APPENDIX. HEAT OF SOLUTION OF ONE METAL IN ANOTHER: THE MIEDEMA FORMULA AND ITS SIGN CRITERION

1. Quantities and sign conventions

One atom of metal A is taken from pure A and placed in a large amount of metal B. The heat of solution ΔH(A in B) is the enthalpy of the final state minus that of the initial state, per atom of A. A positive value means that heat is absorbed. The external pressure is zero and static energies are used, so ΔH equals the change in energy.

Each metal i = A, B is described by three positive quantities:

v_i, the volume per atom;
φ_i, a potential in volts, such that removing an electron from metal i costs the energy eφ_i against a zero common to both metals;
n_i, the electron density at the boundary of the atomic cell, divided by a fixed reference density n₀. Thus n_i is a pure number.

The cube root of the density occurs throughout, and is abbreviated as

u_i = n_i^(1/3).

The differences are Δφ = φ_B − φ_A and Δu = u_B − u_A = Δn^(1/3). They enter the result as squares, so their signs do not affect it.

2. Premises

(a) Cells. The solid is divided into atomic cells. In the solution, the A cell keeps its volume v_A and is surrounded entirely by B cells. Its surface area is g v_A^(2/3), where the shape constant g is the same for all metals.

(b) Contact energy. The energy change comes from the areas where unlike cells touch. Every element of such an area is assigned the energy per area γ of a planar contact between two half-spaces. Contributions from a change of crystal structure and from elastic size mismatch are left out.

(c) Charge response. Both metals have the same background permittivity ε. An added charge density r in metal i costs a band-filling energy per volume whose linear part is contained in φ_i and whose quadratic part is ℓ_i² r²/(2ε). This defines the response length ℓ_i.

(d) Density response. The electron density must be continuous across the contact. Changing the boundary value in metal i from u_i to u₀, with the cells kept neutral, costs the energy per area K(u₀ − u_i)²/(2ℓ_i). The positive constant K is common to all metals. There is no linear term because u_i is the equilibrium value of the pure metal.

(e) Scaling. The response length follows the mean spacing of the electrons: ℓ_i = ℓ₀/u_i = ℓ₀ n_i^(−1/3), with the same ℓ₀ for all metals.

(f) Additional bonding. Hybridisation between unlike atoms may contribute −ρ/[2(ℓ_A + ℓ_B)] per contact area, where ρ ≥ 0 is a constant of the pair. It is zero for like atoms.

(g) Additivity. The contributions from (c), (d) and (f) are independent and add.

3. Energy of the charged layer on one side

Let electrons carrying a charge of magnitude σ per area pass from A to B. A negative σ describes the reverse transfer. Metal A is left with the charge +σ per area near the contact and metal B with −σ.

Consider one side, with x ≥ 0 the depth below the contact. Let D(x) be the charge per area lying deeper than x, counted with the sign that makes D(0) = σ. Deep inside the metal there is neither excess charge nor field, so D tends to zero. Gauss's law then gives a field of magnitude |D|/ε at depth x. The charge density has magnitude |D′|, where the prime denotes d/dx.

The field energy per volume is D²/(2ε), and the quadratic filling energy is ℓ²D′²/(2ε). Their sum per contact area is

W = (1/2ε) ∫₀^∞ (D² + ℓ²D′²) dx.

To find its minimum at given σ, complete the square:

D² + ℓ²D′² = (D + ℓD′)² − ℓ (D²)′.

The last term integrates to ℓD(0)² = ℓσ², because D vanishes at large depth. Hence

W = (1/2ε) [ ℓσ² + ∫₀^∞ (D + ℓD′)² dx ].

The remaining integral cannot be negative. It vanishes when ℓD′ = −D, which gives D = σ exp(−x/ℓ). The minimum is therefore

W_min = σ²ℓ/(2ε).     (1)

For this profile D² and ℓ²D′² are equal at every depth, so the field and the band filling each contribute half of W_min.

4. Minimising the charge-transfer energy

The linear part of the energy follows from the definition of φ. Removing the electrons from A costs σφ_A per area, and adding them to B releases σφ_B. The net contribution is −σΔφ. Adding equation (1) for both sides gives

E_ct(σ) = −σΔφ + σ²(ℓ_A + ℓ_B)/(2ε).

Its derivative with respect to σ is −Δφ + σ(ℓ_A + ℓ_B)/ε. Setting this to zero gives

σ* = εΔφ/(ℓ_A + ℓ_B).     (2)

The second derivative, (ℓ_A + ℓ_B)/ε, is positive, so this is a minimum. Inserting σ* yields

E_ct(σ*) = −ε(Δφ)²/(ℓ_A + ℓ_B) + ε(Δφ)²/[2(ℓ_A + ℓ_B)]
= −ε(Δφ)²/[2(ℓ_A + ℓ_B)].     (3)

The charging cost thus consumes half of the energy released by the linear term.

Equation (2) also satisfies the condition of electronic equilibrium. The potential drop on side i is the integral of D/ε over depth, which equals σℓ_i/ε. The two drops add up to σ*(ℓ_A + ℓ_B)/ε = Δφ. Since A is positively charged for Δφ > 0, electron energies in A are lowered relative to B by eΔφ. This removes the initial difference between the two metals.

5. Minimising the density-mismatch energy

By premise (d), a common boundary value u₀ costs

E_d(u₀) = K(u₀ − u_A)²/(2ℓ_A) + K(u₀ − u_B)²/(2ℓ_B).

The derivative vanishes when

(u₀ − u_A)/ℓ_A + (u₀ − u_B)/ℓ_B = 0,

which gives

u₀* = (ℓ_B u_A + ℓ_A u_B)/(ℓ_A + ℓ_B).     (4)

The second derivative K/ℓ_A + K/ℓ_B is positive, so this is again a minimum. The two deviations are

u₀* − u_A = ℓ_A Δu/(ℓ_A + ℓ_B),
u₀* − u_B = −ℓ_B Δu/(ℓ_A + ℓ_B).

Substitution gives

E_d(u₀*) = K(Δu)²(ℓ_A + ℓ_B)/[2(ℓ_A + ℓ_B)²]
= K(Δu)²/[2(ℓ_A + ℓ_B)].     (5)

Equations (3) and (5) have the same denominator. In the first, the two response lengths add because the same charge is stored on both sides. In the second, they add because the two density responses share the mismatch Δu, like two springs in series.

6. The heat of solution

By premise (g), the energy per contact area is the sum of equations (3) and (5) and the hybridisation term:

γ = [−ε(Δφ)² + K(Δu)² − ρ]/[2(ℓ_A + ℓ_B)].     (6)

For two like cells Δφ, Δu and ρ vanish, and therefore γ = 0. The A–A contacts lost from pure A, and the B–B contacts lost from pure B, thus contribute nothing. What remains is the energy of the A–B contact around the solute:

ΔH(A in B) = g v_A^(2/3) γ.     (7)

Premise (e) turns the sum of lengths into

ℓ_A + ℓ_B = ℓ₀ [n_A^(−1/3) + n_B^(−1/3)].

Now define three constants:

P = gε/(4ℓ₀),   Q = gK/(4ℓ₀),   R = gρ/(4ℓ₀).     (8)

The prefactor g/(2ℓ₀) that results from equations (6) and (7) is twice the factor g/(4ℓ₀) in these definitions. Hence

ΔH(A in B) = 2 v_A^(2/3) [−P(Δφ)² + Q(Δn^(1/3))² − R] / [n_A^(−1/3) + n_B^(−1/3)].     (9)

This is the Miedema heat of solution per atom. With v_A in nm³ and φ in volts, P is in eV/(V² nm²), while Q and R are in eV/nm². Multiplying ΔH by the Avogadro constant gives the heat per mole of solute.

Exchanging solute and solvent leaves the bracket and the denominator unchanged. The two dilute heats of solution therefore have the same sign, and, when they are not zero,

ΔH(B in A)/ΔH(A in B) = (v_B/v_A)^(2/3).     (10)

7. The sign criterion

The factor in front of the bracket in equation (9) is positive, so the bracket decides the sign. Consider first R = 0 and define

s = √(Q/P) = √(K/ε).     (11)

The second form follows from equation (8), in which g and ℓ₀ cancel. The bracket factorises:

−P(Δφ)² + Q(Δu)² = −P (|Δφ| − s|Δu|)(|Δφ| + s|Δu|).

Unless both differences vanish, the last factor is positive. The criterion is therefore

|Δφ| > s|Δn^(1/3)|:   ΔH < 0, heat is released;
|Δφ| = s|Δn^(1/3)|:   ΔH = 0;
|Δφ| < s|Δn^(1/3)|:   ΔH > 0, heat is absorbed.     (12)

In a plane with |Δn^(1/3)| as abscissa and |Δφ| as ordinate, the two signs are separated by a straight line through the origin with slope s. Neither the atomic volumes nor the shape constant affects this line.

The numerical slope depends on the reference density. For an assumed n₀ = 6 × 10²² cm⁻³ and an assumed ratio Q/P = 9.4 V², the sign changes at

|Δφ|/|Δn^(1/3)| = √(Q/P) = 3.07 V.

For R > 0 the condition ΔH < 0 reads

P(Δφ)² + R > Q(Δu)².

If Q(Δu)² is smaller than R, this holds for every Δφ. Otherwise the sign changes at

|Δφ| = √[s²(Δu)² − R/P],     (13)

which lies below the value s|Δu| found for R = 0. The additional bonding enlarges the region of negative heat of solution.

Which pairs of differences separate release of heat from absorption, and how does additional bonding move this boundary? The curves show |Δφ| at ΔH = 0 against |Δn^(1/3)| for Q/P = 9.4 V², with R = 0 and with the assumed values R/P = 1 V² and 2 V²; heat is released above each curve and absorbed below it. As R grows, the boundary moves down, and where it runs along the horizontal axis no potential difference is needed for a negative heat of solution.

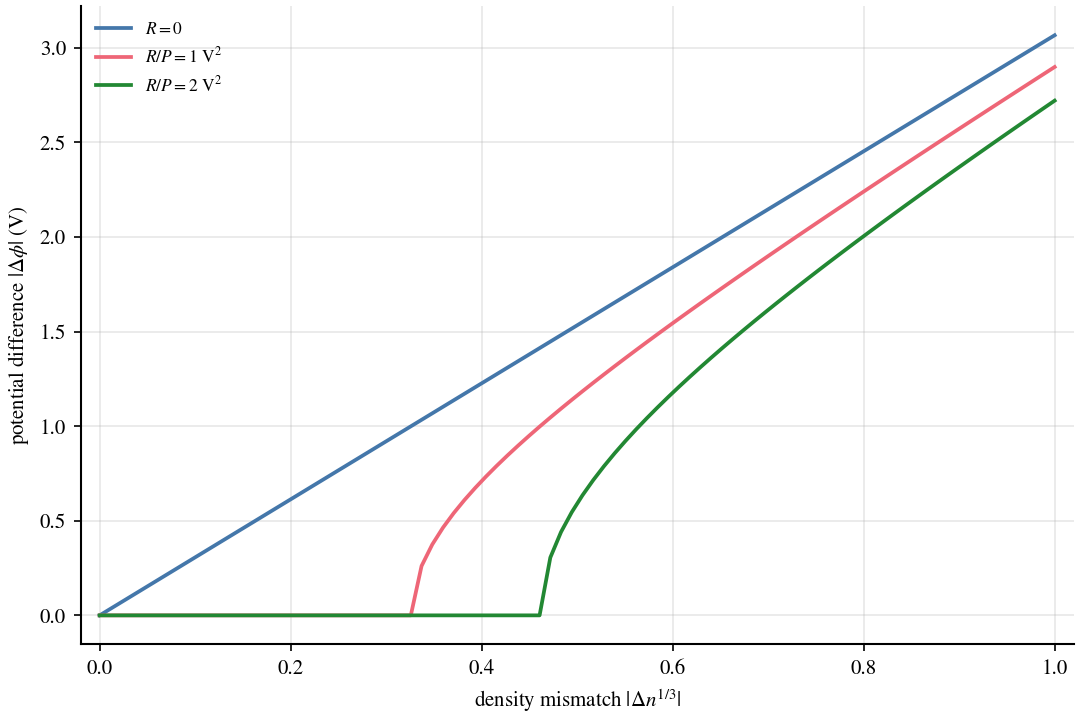

8. Consequence for the arrangement of atoms

Apply premise (b) to an alloy of fixed composition in which unlike cells share the total contact area S_AB. Relative to the pure metals, its energy is

E = γ S_AB.     (14)

By equation (7), γ has the same sign as ΔH(A in B). If it is negative, an arrangement with a larger unlike contact area has a lower energy, which favours alternation of A and B. If it is positive, a smaller area has a lower energy, which favours separation into A-rich and B-rich regions. Equation (14) compares energies and contains no entropy of mixing.

9. Numerical illustration: a model of tungsten dissolved in silver

The solute A is W and the solvent B is Ag. For silver, the model sets eφ equal to the compiled work function of the (100) face, 4.36 eV (Patra 2017), so that φ_Ag = 4.36 V. The remaining material parameters are assumed:

potential of W: φ_W = 4.8 V;
boundary electron density of Ag: 1.5 × 10²³ cm⁻³;
boundary electron density of W: 3.6 × 10²³ cm⁻³;
volume per W atom: v_W = 0.016 nm³;
charge-transfer constant: P = 10 eV/(V² nm²);
hybridisation constant: R = 0.

The values of n₀ and Q/P are those assumed in section 7. They give Q = 94.0 eV/nm².

Step 1: differences. Division by n₀ and extraction of the cube root give

n_Ag^(1/3) = 1.357,   n_W^(1/3) = 1.817.

The magnitudes of the differences are

|Δφ| = 0.440 V,   |Δn^(1/3)| = 0.460.

Step 2: sign. The ratio is

|Δφ|/|Δn^(1/3)| = 0.957 V.

This is smaller than the critical value of 3.07 V. By criterion (12), the heat of solution is positive.

Step 3: magnitude. The denominator of equation (9) is

n_W^(−1/3) + n_Ag^(−1/3) = 1.29.

The charge-transfer term contributes −0.191 eV per W atom and the density-mismatch term 1.96 eV. Their sum is

ΔH(W in Ag) = 1.77 eV per atom = 171 kJ/mol.

In this model, dissolving W in Ag absorbs heat because the density-mismatch cost exceeds the energy gained by charge transfer. With the densities held fixed, the sign would change if |Δφ| were raised to s|Δn^(1/3)| = 1.41 V.